\section{Injection depth for substrate hot electrons}
\label{app:she}

An electron that starts from rest inside a depletion layer and reaches the interface without a collision arrives with a kinetic energy equal to the drop in band edge along its path. Injection over a barrier of height $\phi_b$ therefore requires a minimum starting depth $d$. For a uniformly doped layer of width $W$ and band bending $\psi$, the premises below lead to
\begin{equation}
d = W\left(1-\sqrt{1-\frac{\phi_b}{q\psi}}\right),\qquad
P = \exp\left(-\frac{d}{\lambda}\right),\qquad q\psi\ge\phi_b ,
\label{eq:result}
\end{equation}
where $P$ is the probability that an electron supplied at depth $d$ or deeper is injected and $\lambda$ is the mean free path. For $q\psi<\phi_b$ the probability is zero.

\subsection{Conventions and premises}

The coordinate $x$ is measured from the interface ($x=0$) into the semiconductor ($x>0$). The elementary charge $q$ is positive, so an electron carries the charge $-q$. The barrier $\phi_b$ is an energy, and the band bending $\psi$ is a voltage. The derivation uses five premises.

\begin{enumerate}
\item \emph{Electrostatics.} All quantities depend on $x$ alone. The layer $0<x<W$ holds ionised acceptors of uniform density $N_A$, and its mobile charge is left out of the Poisson equation. The semiconductor has a constant permittivity $\varepsilon$. The field vanishes at $x=W$.
\item \emph{Band edge.} The conduction band edge follows the electrostatic potential $\varphi$, with $\varphi(W)=0$:
\begin{equation}
E_c(x)=E_c(W)-q\varphi(x).
\label{eq:edge}
\end{equation}
The kinetic energy of an electron is its total energy minus $E_c(x)$.
\item \emph{Motion.} Electrons move along the normal towards the interface. An electron generated inside the layer starts with zero kinetic energy. An electron that enters at $x=W$ has an inward velocity whose kinetic energy is set to zero in the energy balance.
\item \emph{Collisions.} On each path element $\mathrm{d}x$ an electron collides with probability $\mathrm{d}x/\lambda$, independently of its energy, its position and its earlier collisions. A collision removes all its kinetic energy, after which the field accelerates it towards the interface again.
\item \emph{Barrier.} The height $\phi_b>0$ is the energy of the highest point of the conduction edge in the gate stack, measured from the semiconductor band edge $E_c$ at $x=0$. An electron that arrives with kinetic energy $\phi_b$ or more is injected. An electron that arrives with less is collected by the channel and makes no second attempt. Tunnelling, reflection above the barrier and energy loss inside the stack are excluded.
\end{enumerate}

\subsection{Band profile of the depletion layer}

The charge density in the layer is $-qN_A$, so the Poisson equation reads
\begin{equation}
\frac{\mathrm{d}^2\varphi}{\mathrm{d}x^2}=\frac{qN_A}{\varepsilon},\qquad 0<x<W .
\label{eq:poisson}
\end{equation}
One integration from $x$ to $W$, with $\mathrm{d}\varphi/\mathrm{d}x=0$ at $x=W$, gives the field
\begin{equation}
F(x)=-\frac{\mathrm{d}\varphi}{\mathrm{d}x}=\frac{qN_A}{\varepsilon}\,(W-x).
\label{eq:field}
\end{equation}
The field is positive, hence the force $-qF$ on an electron points towards the interface. A second integration, with $\varphi(W)=0$, gives
\begin{equation}
\varphi(x)=\int_x^W F(x')\,\mathrm{d}x'=\frac{qN_A}{2\varepsilon}\,(W-x)^2 .
\label{eq:potential}
\end{equation}
The band bending is the potential at the interface, $\psi=\varphi(0)$. Setting $x=0$ in Eq.~\eqref{eq:potential} relates it to the width:
\begin{equation}
\psi=\frac{qN_AW^2}{2\varepsilon},\qquad
W=\sqrt{\frac{2\varepsilon\psi}{qN_A}} .
\label{eq:width}
\end{equation}
Eliminating $N_A$ from Eqs.~\eqref{eq:field} and \eqref{eq:potential} leaves
\begin{equation}
\varphi(x)=\psi\left(1-\frac{x}{W}\right)^2,\qquad
F(x)=\frac{2\psi}{W}\left(1-\frac{x}{W}\right).
\label{eq:profile}
\end{equation}

\subsection{Energy gained from a starting depth}

Consider an electron that is at depth $s$ with zero kinetic energy and then travels to the interface without a collision. Its total energy stays at $E_c(s)$. Its kinetic energy on arrival is therefore
\begin{equation}
G(s)=E_c(s)-E_c(0)=q\left[\varphi(0)-\varphi(s)\right]
=q\psi\left[1-\left(1-\frac{s}{W}\right)^2\right].
\label{eq:gain}
\end{equation}
The derivative of this gain,
\begin{equation}
\frac{\mathrm{d}G}{\mathrm{d}s}=\frac{2q\psi}{W}\left(1-\frac{s}{W}\right)=qF(s),
\label{eq:gainslope}
\end{equation}
is positive for $0\le s<W$. The gain thus rises strictly from $G(0)=0$ to $G(W)=q\psi$.

Two cases follow. If $q\psi<\phi_b$, the largest possible gain is smaller than the barrier, and no starting depth leads to injection. If $q\psi\ge\phi_b$, there is one depth $d$ in $0<d\le W$ at which $G(d)=\phi_b$, and the condition $G(s)\ge\phi_b$ is equivalent to $s\ge d$.

To find this depth, insert Eq.~\eqref{eq:gain} into $G(d)=\phi_b$ and rearrange:
\begin{equation}
\left(1-\frac{d}{W}\right)^2=1-u,\qquad u=\frac{\phi_b}{q\psi}.
\label{eq:square}
\end{equation}
Since $d\le W$, the quantity $1-d/W$ is not negative, and the positive square root applies:
\begin{equation}
d=W\left(1-\sqrt{1-u}\right).
\label{eq:depth}
\end{equation}
The negative root would give $d=W(1+\sqrt{1-u})$. For $u<1$ this lies beyond the depletion edge, outside the interval on which Eq.~\eqref{eq:profile} holds. For $u=1$ the two roots coincide at $d=W$.

\subsection{Probability of a collision-free approach}

Let $Q(y)$ be the probability that an electron crosses the last distance $y$ before the interface without a collision. To cross $y+\mathrm{d}y$ it must survive the additional element and then the distance $y$. By the fourth premise these events are independent, so
\begin{equation}
Q(y+\mathrm{d}y)=\left(1-\frac{\mathrm{d}y}{\lambda}\right)Q(y),
\qquad
\frac{\mathrm{d}Q}{\mathrm{d}y}=-\frac{Q}{\lambda}.
\label{eq:survival}
\end{equation}
With $Q(0)=1$ the solution is $Q(y)=\exp(-y/\lambda)$.

An electron supplied at depth $s$ may collide several times on its way. Each collision resets its kinetic energy to zero, so its arrival energy is $G(y)$, where $y$ is the depth of the last collision. If there was no collision, $y$ equals the starting depth $s$. Injection requires $y\ge d$.

For $s<d$ this condition cannot be met, because every collision lies at a depth below $s$. For $s\ge d$ it is met when no collision occurs in the last distance $d$. Collisions at depths greater than $d$ do not prevent injection, since the remaining drop in band edge still supplies at least $\phi_b$. The injection probability is therefore
\begin{equation}
P(s)=
\begin{cases}
\exp(-d/\lambda), & s\ge d,\\
0, & s<d .
\end{cases}
\label{eq:prob}
\end{equation}

The same result follows from a sum over the positions of the last collision. The last collision falls between $y$ and $y+\mathrm{d}y$ when a collision occurs in that element and none occurs closer to the interface. This has the probability $\exp(-y/\lambda)\,\mathrm{d}y/\lambda$. Adding the electrons that never collide gives
\begin{equation}
P(s)=\int_d^s\frac{e^{-y/\lambda}}{\lambda}\,\mathrm{d}y+e^{-s/\lambda}
=e^{-d/\lambda},\qquad s\ge d .
\label{eq:lastcollision}
\end{equation}
The starting depth $s$ cancels between the two terms.

\subsection{From probability to injected flux}

Let $\Gamma_W$ be the electron flux that enters the layer at $x=W$, and let $g(s)$ be the generation rate per volume inside the layer. Each electron contributes with its probability from Eq.~\eqref{eq:prob}. For $q\psi\ge\phi_b$ the injected flux is
\begin{equation}
\Gamma_{\mathrm{inj}}=e^{-d/\lambda}\left[\Gamma_W+\int_d^W g(s)\,\mathrm{d}s\right].
\label{eq:flux}
\end{equation}
When all electrons enter at the depletion edge, $g=0$ and the injected fraction is
\begin{equation}
\frac{\Gamma_{\mathrm{inj}}}{\Gamma_W}=e^{-d/\lambda}.
\label{eq:fraction}
\end{equation}
When instead $\Gamma_W=0$ and $g$ is uniform, the total supply is $gW$, of which the part $g(W-d)$ starts deep enough. Equation~\eqref{eq:depth} then gives
\begin{equation}
\frac{\Gamma_{\mathrm{inj}}}{gW}=\left(1-\frac{d}{W}\right)e^{-d/\lambda}
=\sqrt{1-u}\;e^{-d/\lambda}.
\label{eq:uniform}
\end{equation}
The exponential thus describes the whole dependence on $d$ for a fixed supply from the depletion edge. A supply distributed through the layer adds a factor that counts the eligible electrons.

The two supplies also differ at threshold. At $q\psi=\phi_b$, where $d=W$, the fraction in Eq.~\eqref{eq:fraction} steps from zero to $\exp(-W/\lambda)$. The fraction in Eq.~\eqref{eq:uniform} starts from zero without a step, because $\sqrt{1-u}$ vanishes there.

\subsection{Dependence on field, barrier, bending and doping}

Multiplying and dividing Eq.~\eqref{eq:depth} by $1+\sqrt{1-u}$ gives a form without a difference of nearly equal terms at small $u$:
\begin{equation}
d=\frac{Wu}{1+\sqrt{1-u}}
=\frac{\phi_b}{qF_s}\,\frac{2}{1+\sqrt{1-u}},\qquad
F_s=F(0)=\frac{2\psi}{W}.
\label{eq:rational}
\end{equation}
The last fraction rises from 1 as $u\to0$ to 2 at $u=1$. Hence
\begin{equation}
\frac{\phi_b}{qF_s}<d\le\frac{2\phi_b}{qF_s},\qquad 0<u\le1 .
\label{eq:bounds}
\end{equation}
The lower bound is the distance needed in a constant field equal to the surface field. The actual distance is longer because the field falls with depth.

For the barrier dependence at fixed $\psi$ and $W$, Eq.~\eqref{eq:gainslope} and $G(d)=\phi_b$ give, for $u<1$,
\begin{equation}
\frac{\partial d}{\partial\phi_b}=\frac{1}{qF(d)}
=\frac{W}{2q\psi\sqrt{1-u}},\qquad
\frac{\partial\ln P}{\partial\phi_b}=-\frac{1}{q\lambda F(d)} .
\label{eq:sensitivity}
\end{equation}
The field that sets this sensitivity is the one at the threshold depth. Since $F(d)$ decreases as $d$ grows, a given small change in barrier has a larger logarithmic effect on injection when the barrier is high.

For the bending dependence at fixed doping, $W$ changes with $\psi$ as well. Inserting Eq.~\eqref{eq:width} into Eq.~\eqref{eq:depth} yields
\begin{equation}
d=\sqrt{\frac{2\varepsilon}{qN_A}}
\left(\sqrt{\psi}-\sqrt{\psi-\frac{\phi_b}{q}}\right),
\label{eq:fixeddoping}
\end{equation}
and, for $\psi>\phi_b/q$,
\begin{equation}
\frac{\partial d}{\partial\psi}
=-\frac12\sqrt{\frac{2\varepsilon}{qN_A}}
\left(\frac{1}{\sqrt{\psi-\phi_b/q}}-\frac{1}{\sqrt{\psi}}\right)<0 .
\label{eq:bendingslope}
\end{equation}
The layer widens with increasing bending, yet the required depth shrinks, so $P$ rises. Equation~\eqref{eq:fixeddoping} also shows that $d$ scales as $N_A^{-1/2}$ at fixed $\psi$ and $\phi_b$. Heavier doping shortens the required path, while the threshold $q\psi=\phi_b$ does not contain the doping.

\subsection{Effect of a reduced barrier}

Compare two stacks on the same semiconductor, with equal $\psi$, $N_A$, $\lambda$ and $\Gamma_W$, and with $g=0$. The reference stack has the barrier $\phi_0$, and the other has the reduced barrier $\phi_r<\phi_0$. Their threshold depths are $d_0$ and $d_r$. For $\phi_0\le q\psi$, Eq.~\eqref{eq:depth} gives
\begin{equation}
d_0-d_r=W\left(\sqrt{1-\frac{\phi_r}{q\psi}}-\sqrt{1-\frac{\phi_0}{q\psi}}\right)>0 .
\label{eq:difference}
\end{equation}
By Eq.~\eqref{eq:fraction}, the ratio of the injected fluxes is
\begin{equation}
R=\frac{\Gamma_{\mathrm{inj},r}}{\Gamma_{\mathrm{inj},0}}
=\exp\left(\frac{d_0-d_r}{\lambda}\right)>1 .
\label{eq:ratio}
\end{equation}
In the interval $\phi_r\le q\psi<\phi_0$ the stack with the reduced barrier injects and the reference stack does not. Once $\psi$ and the barrier heights are specified, neither the thickness nor the permittivity of the stack enters Eq.~\eqref{eq:ratio}.

\subsection{Numerical illustration: HfO$_2$ stack with a reduced barrier}

Take a model HfO$_2$ stack on a p-type semiconductor with the given acceptor density 5 × 10¹⁷~cm$^{-3}$ and the given band bending 4~V. The semiconductor has an assumed relative permittivity of 12 and an assumed mean free path of 8~nm. The reduced barrier of the HfO$_2$ stack is assumed to be 1.5~eV, and that of a reference stack is assumed to be 3.0~eV. All electrons enter at the depletion edge.

Equation~\eqref{eq:width} gives a depletion width of 103~nm. For the HfO$_2$ stack the barrier ratio is $u=$~0.375, which is below one, so injection is possible. Equation~\eqref{eq:depth} then gives the threshold depth $d_r=$~21.6~nm. The constant-field estimate $\phi_r/(qF_s)$ is 19.3~nm, which lies below $d_r$ as Eq.~\eqref{eq:bounds} requires. The injected fraction is $\exp(-d_r/\lambda)=$~6.74~\%.

For the reference stack the barrier ratio is $u=$~0.750, the threshold depth is $d_0=$~51.5~nm, and the injected fraction is 0.160~\%. The reduced barrier shortens the required collision-free path by 29.9~nm. By Eq.~\eqref{eq:ratio} it raises the injected flux of this model by a factor $R=$~42.2.

The energy gain flattens towards the depletion edge, so doubling the barrier from 1.5 to 3.0~eV more than doubles the threshold depth, from 21.6 to 51.5~nm. The curve shows $G(s)$ from Eq.~\eqref{eq:gain} for a band bending of 4~V, an acceptor density of 5 × 10¹⁷~cm$^{-3}$ and a relative permittivity of 12. Horizontal lines mark the two barriers, and vertical lines mark the depths at which the gain reaches them.

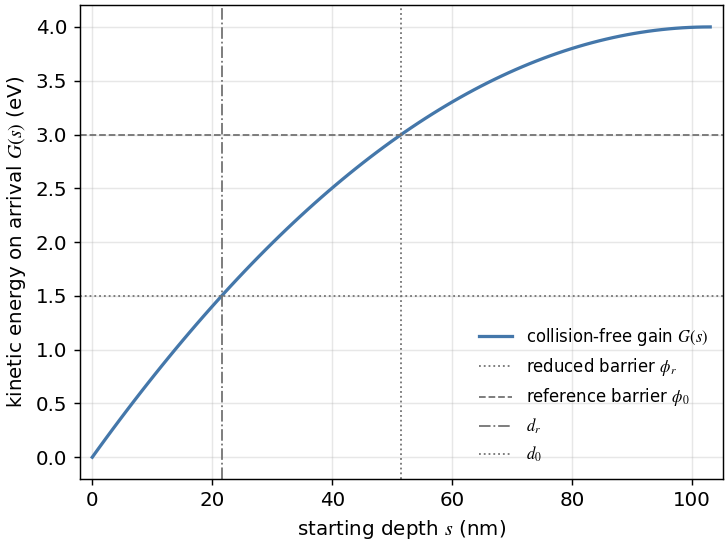

